# Edge charge and the convergence of computed line capacitance

Two questions are settled here for the cross-section of a long wire over a ground plane. How fast does the surface charge grow towards an edge? How does that growth set the error of a capacitance computed with constant charge on equal panels? At each **Predict** mark, stop and write down your answer before reading on.

## 1. Premises and conventions

The wire is infinitely long and an ideal conductor at potential $V>0$. It lies above the grounded plane $y=0$ in a uniform dielectric of permittivity $\varepsilon$. The potential $\phi$ vanishes at infinity. Charge, energy and capacitance are taken per unit length of wire, in SI units. The contour $\Gamma$ is one of two shapes:

- a horizontal strip of zero thickness, where $\sigma$ is the sum of the charge densities on its two faces;
- a rectangle, where $\sigma$ is the density on its outer surface.

With $\bar{\mathbf r}'$ the mirror image of $\mathbf r'$ in the ground plane, a unit line charge at $\mathbf r'$ produces the potential

$$G(\mathbf r,\mathbf r')=\frac{1}{2\pi\varepsilon}\ln\frac{|\mathbf r-\bar{\mathbf r}'|}{|\mathbf r-\mathbf r'|}.$$

The true charge satisfies $\int_\Gamma G\,\sigma\,ds'=V$ at every point of $\Gamma$, and $C=Q/V$ with $Q=\int_\Gamma\sigma\,ds$.

Define the energy form

$$a(\sigma,\tau)=\iint_{\Gamma\times\Gamma}\sigma(s)\,G\,\tau(s')\,ds\,ds'.$$

Let $\phi_\sigma$ be the potential produced by $\sigma$. It is zero on the ground plane, and the charge with its image makes it fall at least as fast as a dipole potential. Green's identity therefore leaves no boundary term:

$$a(\sigma,\sigma)=\varepsilon\int_{y>0}|\nabla\phi_\sigma|^2\,dA .$$

This is positive unless $\phi_\sigma$ is constant, which means $\sigma=0$. So $a$ is an inner product on charges of finite energy, and the Cauchy–Schwarz inequality holds for it.

## 2. The charge at an edge

Place polar coordinates $(r,\theta)$ at an edge. The dielectric fills $0<\theta<\beta$, and the metal faces are $\theta=0$ and $\theta=\beta$. For the strip $\beta=2\pi$. For a right-angled corner $\beta=3\pi/2$.

**Predict:** which function $\sin k\theta$ with $k>0$ vanishes on both faces and has no zero between them?

It is $\sin\alpha\theta$ with $\alpha=\pi/\beta$. Since $V-\phi$ vanishes on both faces, expand it in the sine series

$$V-\phi=\sum_{n\ge1}f_n(r)\sin n\alpha\theta .$$

Laplace's equation gives $r^2f_n''+rf_n'-(n\alpha)^2f_n=0$, with solutions $r^{n\alpha}$ and $r^{-n\alpha}$. By the maximum principle $0<\phi<V$ in the dielectric, so $f_n$ is bounded and the negative power is absent:

$$V-\phi=\sum_{n\ge1}A_n r^{n\alpha}\sin n\alpha\theta .$$

Could $A_1$ be zero? The sine coefficient is

$$A_1r^\alpha=\frac2\beta\int_0^\beta(V-\phi)\sin\alpha\theta\,d\theta>0,$$

because both factors are positive inside the interval. The first term is therefore present at every edge.

The density on a face is $\varepsilon$ times the field along the normal that points into the dielectric. On $\theta=0$ the first term gives $\varepsilon\alpha A_1r^{\alpha-1}$. On $\theta=\beta$ the normal is reversed and $\cos\alpha\beta=-1$, so the result is the same. The two faces together carry, at distance $r$,

$$\lambda(r)=\Lambda r^{\alpha-1}+O(r^{2\alpha-1}),\qquad \Lambda=2\varepsilon\alpha A_1>0 .$$

| Edge | $\beta$ | $\alpha$ | Leading charge density |
|---|---|---|---|
| thin strip | $2\pi$ | $1/2$ | $r^{-1/2}$ |
| right-angled corner | $3\pi/2$ | $2/3$ | $r^{-1/3}$ |

Both densities diverge, and both have finite charge near the edge because $\alpha>0$.

## 3. Why the computed capacitance is too small

Divide every straight side into equal panels of length $h$, at least two per side. Let $S_h$ be the set of charges that are constant on each panel. The Galerkin solution $\sigma_h\in S_h$ is defined by

$$a(\sigma_h,\tau)=V\int_\Gamma\tau\,ds\qquad\text{for every }\tau\in S_h .$$

Its matrix is positive definite because $a$ is, so $\sigma_h$ exists and is unique. Set $Q_h=\int\sigma_h\,ds$, $C_h=Q_h/V$ and $e=\sigma-\sigma_h$.

**Predict:** is $C-C_h$ linear or quadratic in the charge error $e$?

Three substitutions decide it. Integrating the true equation against $\sigma$ and against $\sigma_h$ gives

$$a(\sigma,\sigma)=VQ,\qquad a(\sigma,\sigma_h)=VQ_h .$$

Putting $\tau=\sigma_h$ in the Galerkin equation gives $a(\sigma_h,\sigma_h)=VQ_h$. Hence

$$a(e,e)=VQ-2VQ_h+VQ_h=V(Q-Q_h),$$

$$\boxed{\,C-C_h=\frac{a(e,e)}{V^2}\,}$$

The error is quadratic and cannot be negative. It is also nonzero: $\sigma$ diverges at an edge, whereas a member of $S_h$ is bounded, so $e\ne0$. Thus $C_h<C$ for every $h$.

Next, subtract the Galerkin equation from the true one. This gives $a(e,\tau)=0$ for every $\tau\in S_h$. Write $\sigma-\tau=e+(\sigma_h-\tau)$, where the second part lies in $S_h$. The cross term vanishes, and

$$a(\sigma-\tau,\sigma-\tau)=a(e,e)+a(\sigma_h-\tau,\sigma_h-\tau)\ge a(e,e).$$

So $\sigma_h$ is the best choice in $S_h$, measured by energy. Any convenient $\tau$ provides an upper bound on the error. The argument used no property of $S_h$ except that it is a finite-dimensional space of finite-energy charges. Every such space gives a capacitance no larger than $C$, and enlarging the space cannot lower the computed value.

## 4. The error cannot be smaller than order $h^{2\alpha}$

**Predict:** near an edge the unresolved charge lies within a distance of order $h$. How does its amount scale?

Integration of $\Lambda r^{\alpha-1}$ up to $h$ gives a charge proportional to $h^\alpha$. Energy is quadratic in charge, which suggests $h^{2\alpha}$. A test function turns this estimate into a proof.

Let $\psi$ be continuous, with finite gradient energy, and zero outside a disc that does not reach the ground plane. Green's identity followed by Cauchy–Schwarz gives

$$\left(\int_\Gamma e\,\psi\,ds\right)^2=\left(\varepsilon\int\nabla\phi_e\cdot\nabla\psi\,dA\right)^2\le a(e,e)\;\varepsilon\int|\nabla\psi|^2dA .$$

We want a $\psi$ that does not respond to the constant panel charge. Centre the disc at the edge, give it radius $h$, and take

$$\psi=g(r/h),\qquad g(t)=(1-t)(1-3t),\qquad 0\le t\le1 .$$

For small enough $h$ the disc meets just the panels that end at this edge. On each of them

$$\int_0^h\psi\,dr=h\int_0^1(1-4t+3t^2)\,dt=0,$$

so $\sigma_h$ drops out and $\int e\,\psi\,ds=\int\sigma\,\psi\,ds$. The leading edge charge gives

$$\int_\Gamma\sigma\,\psi\,ds=\Lambda J h^\alpha+O(h^{2\alpha}),$$

$$J=\int_0^1t^{\alpha-1}(1-4t+3t^2)\,dt=\frac1\alpha-\frac4{\alpha+1}+\frac3{\alpha+2}=\frac{2(1-\alpha)}{\alpha(\alpha+1)(\alpha+2)} .$$

For $\alpha<1$ this is positive.

**Predict:** how does the gradient energy of $\psi$ depend on $h$?

It does not. The squared gradient scales as $h^{-2}$ and the area as $h^2$:

$$\int|\nabla\psi|^2dA=2\pi\int_0^1(6t-4)^2\,t\,dt=2\pi(9-16+8)=2\pi .$$

Insert both results in the inequality and divide by $V^2$:

$$C-C_h\ \ge\ \frac{\Lambda^2J^2}{2\pi\varepsilon V^2}\,h^{2\alpha}\,[1+o(1)] .$$

Since $\Lambda>0$, uniform refinement cannot give a higher order than $2\alpha$.

## 5. The error cannot be larger than order $h^{2\alpha}$

Now use the best-choice property. Let $\tau$ be the average of $\sigma$ on each panel, and let $\delta_i$ be $\sigma-\tau$ restricted to panel $i$. Each $\delta_i$ has zero total charge. We must bound

$$a(\sigma-\tau,\sigma-\tau)=\sum_{i,j}a_{ij},\qquad a_{ij}=a(\delta_i,\delta_j).$$

In this section $B$ denotes a positive constant independent of $h$ and of the panel, which may change from line to line.

**Size of the panel errors.** Let $k_i=1,2,\dots$ count panels from the nearest edge. Away from edges $\sigma$ is smooth, because the potential continues through a flat face by odd reflection of $V-\phi$. At the edges the series of Section 2 applies. With $r$ the distance to the nearest edge, together these give

$$|\sigma|\le Br^{\alpha-1},\qquad |\sigma'|\le Br^{\alpha-2}.$$

On a panel with $k_i\ge2$ we have $r\ge(k_i-1)h\ge k_ih/2$. The deviation from the average is at most $h$ times the largest slope, hence

$$|\delta_i|\le Bh^{\alpha-1}k_i^{\alpha-2}.$$

On an edge panel $|\delta_i|\le B(r^{\alpha-1}+h^{\alpha-1})$. Integration over the panel covers both cases:

$$\int|\delta_i|\,ds\le Bu_i,\qquad u_i=h^\alpha k_i^{\alpha-2} .$$

**Self terms.** Neutrality lets us replace $\ln|s-s'|$ by $\ln(|s-s'|/h)$ in $a_{ii}$. With lengths in units of $h$, the direct part is at most $u_i^2$ times a finite integral. For the edge panel that integral is bounded by a multiple of

$$\int_0^1\!\!\int_0^1(t^{\alpha-1}+1)(t'^{\alpha-1}+1)\,\bigl|\ln|t-t'|\bigr|\,dt\,dt',$$

which converges for $\alpha>0$. The image part has a smooth kernel, since the wire stays at a fixed positive height. Neutrality at both ends gives it a further factor of order $h^2$. Therefore $a_{ii}\le Bu_i^2$.

**Terms between touching panels.** Cauchy–Schwarz gives $|a_{ij}|\le\sqrt{a_{ii}a_{jj}}\le Bu_iu_j$.

**Terms between separated panels.**

**Predict:** the charges on both panels are neutral. With what power of distance does their interaction fall?

Let $s_i$ and $s_j$ be the midpoints. Neutrality allows $G(s,s')$ to be replaced by

$$G(s,s')-G(s_i,s')-G(s,s_j)+G(s_i,s_j)=\int_{s_i}^{s}\!\int_{s_j}^{s'}\partial_1\partial_2G .$$

In two dimensions the second derivatives of $\ln R$ are bounded by $1/R^2$. An image point is no nearer than the original point, so the image part obeys the same bound. Each integration path is at most $h/2$ long.

Let $m_{ij}$ be the smaller number of panel steps between $i$ and $j$ along the contour. For separated panels the distance is at least a fixed fraction of $m_{ij}h$. This gives an inverse-square law:

$$|a_{ij}|\le B\,\frac{u_iu_j}{m_{ij}^2}.$$

**Summation.** Use $u_iu_j\le(u_i^2+u_j^2)/2$. For a given panel, each number of steps occurs at most twice, so the sum of the weights is at most

$$3+2\sum_{m\ge2}\frac1{m^2}=1+\frac{\pi^2}{3}.$$

Hence

$$a(\sigma-\tau,\sigma-\tau)\le B\sum_iu_i^2\le B\,h^{2\alpha}\sum_{k\ge1}k^{2\alpha-4}.$$

For both shapes $4-2\alpha>1$, so the last series converges. The best-choice property yields $C-C_h\le Bh^{2\alpha}$.

## 6. The result

The bounds of Sections 4 and 5 have the same power. As $h\to0$, for the uniform panels and contours defined above:

| Contour | Charge at the edge | $C-C_h$ lies between fixed positive multiples of |
|---|---|---|
| thin strip | $r^{-1/2}$ | $h$ |
| rectangle | $r^{-1/3}$ | $h^{4/3}$ |

In both cases $C_h$ approaches $C$ from below.

**Predict:** by what factor does halving $h$ reduce these two scales? The factors are $2$ for the strip and $2^{4/3}$ for the rectangle.

## 7. Numerical illustration: a Cu line as a thin strip

Model a Cu line as an equipotential strip of zero thickness. Its width is $W=$ 50 nm and its height above the ground plane is $H=$ 100 nm. The dielectric has an assumed relative permittivity of 2.5. No material property of copper enters, so the capacitances belong to this model.

**The matrix.** Take $N$ panels of length $h=W/N$ and let $D=2H/h$. Measured in panel lengths, the kernel is $\tfrac12\ln[(u^2+D^2)/u^2]$, apart from the factor $1/(2\pi\varepsilon)$. It is the second derivative of

$$F(u)=\tfrac14(u^2-D^2)\ln(u^2+D^2)+Du\arctan\frac uD-\tfrac12u^2\ln|u|,$$

where the last term is zero at $u=0$. Averaging over two panels that are $n=i-j$ steps apart integrates $F''$ twice:

$$T_{ij}=F(n+1)-2F(n)+F(n-1).$$

The panel charges $q_j$ obey $\sum_jT_{ij}q_j=2\pi\varepsilon V$, so

$$C_N=2\pi\varepsilon\sum_{i,j}(T^{-1})_{ij}.$$

**A comparison value.** Section 3 allows a space with one trial charge. Choose one that has the correct edge power and unit total charge:

$$\tau(x)=\frac{1}{\pi\sqrt{b^2-x^2}},\qquad b=\frac W2,\quad |x|<b .$$

Its Galerkin capacitance is $C_*=1/a(\tau,\tau)\le C$. To find the energy, put $x'=b\cos\varphi$ and write a complex field point as $bz$, with $z=\tfrac12(\zeta+1/\zeta)$ and $|\zeta|\ge1$. Then

$$z-\cos\varphi=\frac{(\zeta-e^{i\varphi})(\zeta-e^{-i\varphi})}{2\zeta}.$$

The angular mean of $\ln|\zeta-e^{i\varphi}|$ is $\ln|\zeta|$. The mean of $\ln|bz-x'|$ is therefore $\ln(b|\zeta|/2)$. On the strip $|\zeta|=1$, so subtracting the direct part from the image part leaves $\ln|\zeta|$. The identity $|z-1|+|z+1|=|\zeta|+1/|\zeta|$ makes this real and explicit. With $\eta=2H/b$ and $z=\cos\theta+i\eta$,

$$C_*=\frac{2\pi^2\varepsilon}{\displaystyle\int_0^\pi\operatorname{arcosh}\frac{|z-1|+|z+1|}{2}\,d\theta}.$$

Its value is 50.024 pF/m.

**Predict:** what should happen to the last column below when the panel number doubles?

| $N$ | $h$ (nm) | $C_N$ (pF/m) | $C_*-C_N$ (pF/m) |
|---|---|---|---|
| 8 | 6.25 | 49.527 | 0.498 |
| 16 | 3.12 | 49.773 | 0.252 |
| 32 | 1.56 | 49.898 | 0.126 |

The computed values rise with refinement and stay below $C_*$. Since $C_*\le C$, each entry in the last column is a lower bound on the true error.

The order can also be found without $C_*$. If the error were a single power $ch^p$, successive differences would have the ratio $2^p$. With $N=$ 8,

$$p=\log_2\frac{C_{2N}-C_N}{C_{4N}-C_{2N}}$$

gives $p=$ 0.973, in agreement with the strip exponent $2\alpha=1$ to within 0.05. Cancelling a linear error through $2C_{4N}-C_{2N}$ gives 50.023 pF/m, whose relative difference from $C_*$ is 2.3 × 10⁻⁵.

The computed capacitances $C_N$ are compared with $C_*$ by plotting them against the panel length $h$, for $W=$ 50 nm, $H=$ 100 nm and relative permittivity 2.5. All three points lie below $C_*$, and the straight line through the two finest values also passes close to the coarsest one. Continued to $h=0$, this line meets the level $C_*$ almost exactly, as a linear error requires.

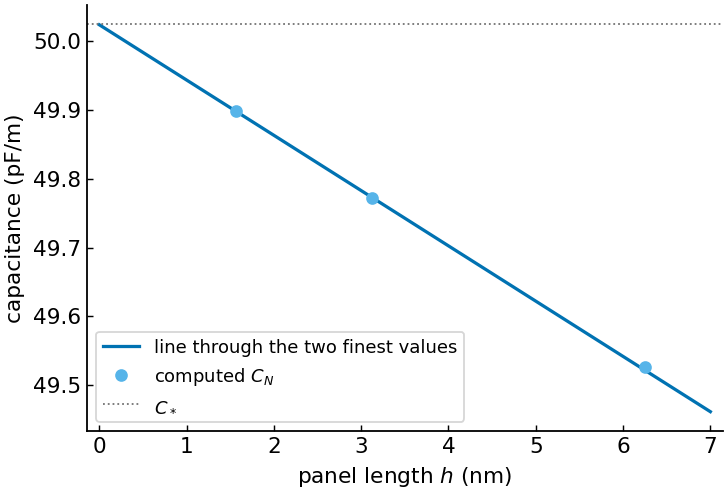

